Dose law for saturation at the bottom of an inert-walled hole

I want the dose time that brings the bottom of a hole to a chosen degree of modification when the side walls take up nothing. The case I have in mind is HF fluorination of Al₂O₃ at the bottom of a passivated hole.

Premises and conventions

1. The hole is straight, with the same cross-section from mouth to bottom. Molecules collide with the walls and not with each other. The walls re-emit every molecule diffusely and consume none.

2. F is the number of reactant molecules entering the mouth per unit mouth area and time. They enter uniformly over the mouth with a cosine distribution of directions. F is constant during the dose.

3. K is the transmission probability of the hole taken as a tube open at both ends: the probability that a molecule entering at one end leaves through the other, with 0 < K ≤ 1. A flat surface facing the gas has K = 1.

4. The bottom has n sites per unit area, and each site takes up one molecule irreversibly. θ is the modified fraction of the sites, with θ = 0 at t = 0. A molecule striking the bottom reacts with probability β = s(1 − θ), where s is the sticking probability on the unmodified surface (Langmuir modification).

5. A molecule that strikes the bottom without reacting leaves it with a cosine distribution, from a place uniformly distributed over the bottom. One value of θ describes the whole bottom. Reaction products do not affect the transport or the sites.

6. The time a molecule spends in the hole is short compared with the time in which θ changes. I can therefore hold β fixed while I follow one molecule.

Step 1: the flux that strikes the bottom

A molecule that enters the mouth reaches the bottom with probability K. If it does not react there, it starts upwards under the same conditions as a molecule entering a tube end. The hole is symmetric under exchange of its ends, so this molecule escapes through the mouth with probability K and comes back to the bottom with probability 1 − K.

After each impact, a further impact thus follows with probability

q = (1 − β)(1 − K).

The expected number of impacts per entering molecule is K(1 + q + q² + …). Since K > 0, q < 1 and the series converges to K/(1 − q). Mouth and bottom have equal areas, so the flux J striking the bottom is

J = F K / [1 − (1 − β)(1 − K)].

The denominator multiplies out to K + β(1 − K). Dividing numerator and denominator by K gives

J = F / [1 + β(1/K − 1)].

Two limits check this. For β = 0 I get J = F: a bottom that consumes nothing sees the full mouth flux, whatever K is. For β = 1 I get J = KF: each molecule that arrives is consumed at its first impact.

Step 2: the rate equation

Each reaction uses one site, so n dθ/dt = βJ. With β = s(1 − θ),

n dθ/dt = s F (1 − θ) / [1 + s(1 − θ)(1/K − 1)].

The shortage of reactant at the bottom eases as θ grows, because a more fully modified bottom consumes less.

Step 3: integration

I separate the variables by multiplying by the denominator and dividing by n(1 − θ):

[1/(1 − θ) + s(1/K − 1)] dθ = (sF/n) dt.

The second term in the bracket is constant, because the factor 1 − θ has cancelled. Integrating from θ = 0 at t = 0 gives the dose law:

−ln(1 − θ) + s(1/K − 1) θ = sFt/n.

Solved for the time, it reads

t = (n/F) [−ln(1 − θ)/s + (1/K − 1) θ].

The first term is the time t_flat that a flat surface needs for the same θ. The second is the delay due to the hole. The extra dose at fixed coverage is

F(t − t_flat) = n(1/K − 1) θ,

which does not contain s.

Step 4: coverage as a function of time

I write b = s(1/K − 1) and τ = sFt/n. The left side of the dose law, −ln(1 − θ) + bθ, rises steadily from 0 without bound as θ goes from 0 to 1, so each τ has one coverage. For K < 1, put y = 1 − θ. Then

ln y + by = b − τ, so by exp(by) = b exp(b − τ).

The Lambert function W is defined by W(z) exp[W(z)] = z. With its principal branch,

θ = 1 − W(b exp(b − τ))/b.

For K = 1, b = 0 and the law reduces to θ = 1 − exp(−τ).

Step 5: when the result is independent of aspect ratio

At fixed τ > 0, a larger b raises the left side of the dose law at given θ, so θ has to be smaller. With s, F and n the same, a hole with smaller K therefore lags behind at every finite time. Independence of aspect ratio can be stated only within a tolerance.

Let ε be the unmodified fraction I allow, with 0 < ε < 1, and let K_min be the smallest transmission probability among the holes. All bottoms have θ ≥ 1 − ε if and only if

t ≥ (n/F) [ln(1/ε)/s + (1/K_min − 1)(1 − ε)].

Their coverages then differ by less than ε. A dose that meets this condition for a flat surface but not for K_min leaves the bottom of the hardest hole short of the target.

The approach to saturation follows from the dose law written as

1 − θ = exp(−τ) exp(bθ).

The flat surface has exp(−τ) at the same time. The difference between the two coverages is exp(−τ)[exp(bθ) − 1], which is at most exp(−τ)[exp(b) − 1] and goes to zero at long times. The ratio of the unmodified fractions is exp(bθ), which tends to exp(b). The absolute difference disappears while the relative difference in what remains unmodified does not.

Numerical illustration: HF on Al₂O₃

The hole is circular, with diameter d = 50 nm and depth L = 5000 nm, so its aspect ratio is α = L/d = 100. For K I assume Dushman's series formula,

1/K = 1 + 3α/4,

which gives K = 0.0132. The delay term in the dose law becomes (3/4)sαθ, linear in the aspect ratio.

The HF pressure at the mouth is 0.1 Pa and the temperature is 573 K. For an ideal gas of number density p/(k_B T) with Maxwell's velocity distribution, the mean of the velocity component towards the mouth, counting molecules moving away as zero, is √[k_B T/(2πm)]. The product is

F = p/√(2πm k_B T).

With m = 20.006 amu for HF, F = 2.46 × 10¹⁷ cm⁻² s⁻¹.

For the site density I model the bottom as a basal plane of corundum. The lattice constant is a = 4.7589 Å (compiled value, room temperature presumed, F. Lallet 2009), and I keep it unchanged at the process temperature. The hexagonal surface cell has area (√3/2)a². I assume 3 sites per cell, each taking up one HF molecule, so that n = 1.53 × 10¹⁵ cm⁻². I also assume a sticking probability s = 0.05. The times below are therefore results of this model.

My target is θ = 0.95.

Flat surface: t_flat = −n ln(1 − θ)/(sF) = 0.372 s.
Delay in the hole: n(1/K − 1)θ/F = 0.443 s.
Bottom of the hole: t = 0.815 s.

The delay is the larger of the two parts. If I stop the dose at t_flat, the dose law with b = 3.75 gives a coverage of 0.572 at the bottom of the hole, against 0.95 on the flat surface. If the removal step then takes away a depth proportional to θ, the bottom of the hole recedes in that cycle by 0.602 times the depth removed from the flat surface. Extending the dose to 0.815 s brings the bottom to the target.

The dose time t runs along the horizontal axis, and the vertical axis shows the modified fraction θ for a flat surface and for the bottoms of holes with three aspect ratios α. The HF pressure of 0.1 Pa, the temperature of 573 K, the site density n and s = 0.05 are the same for all curves. The larger α is, the later the bottom reaches the target, while the differences in coverage shrink again as all curves approach saturation.

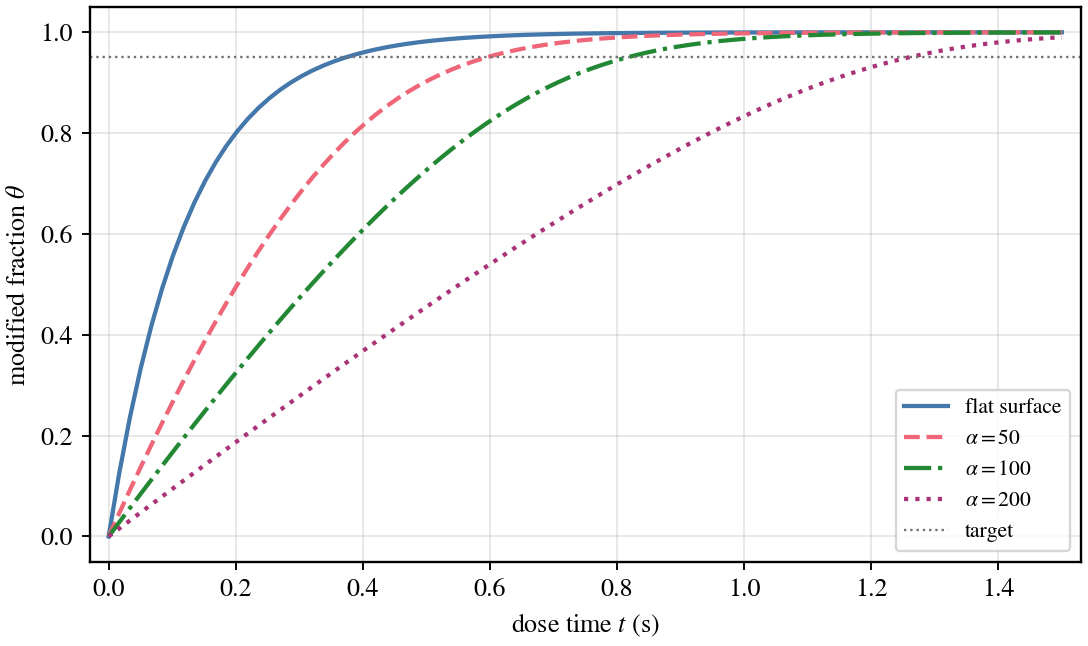

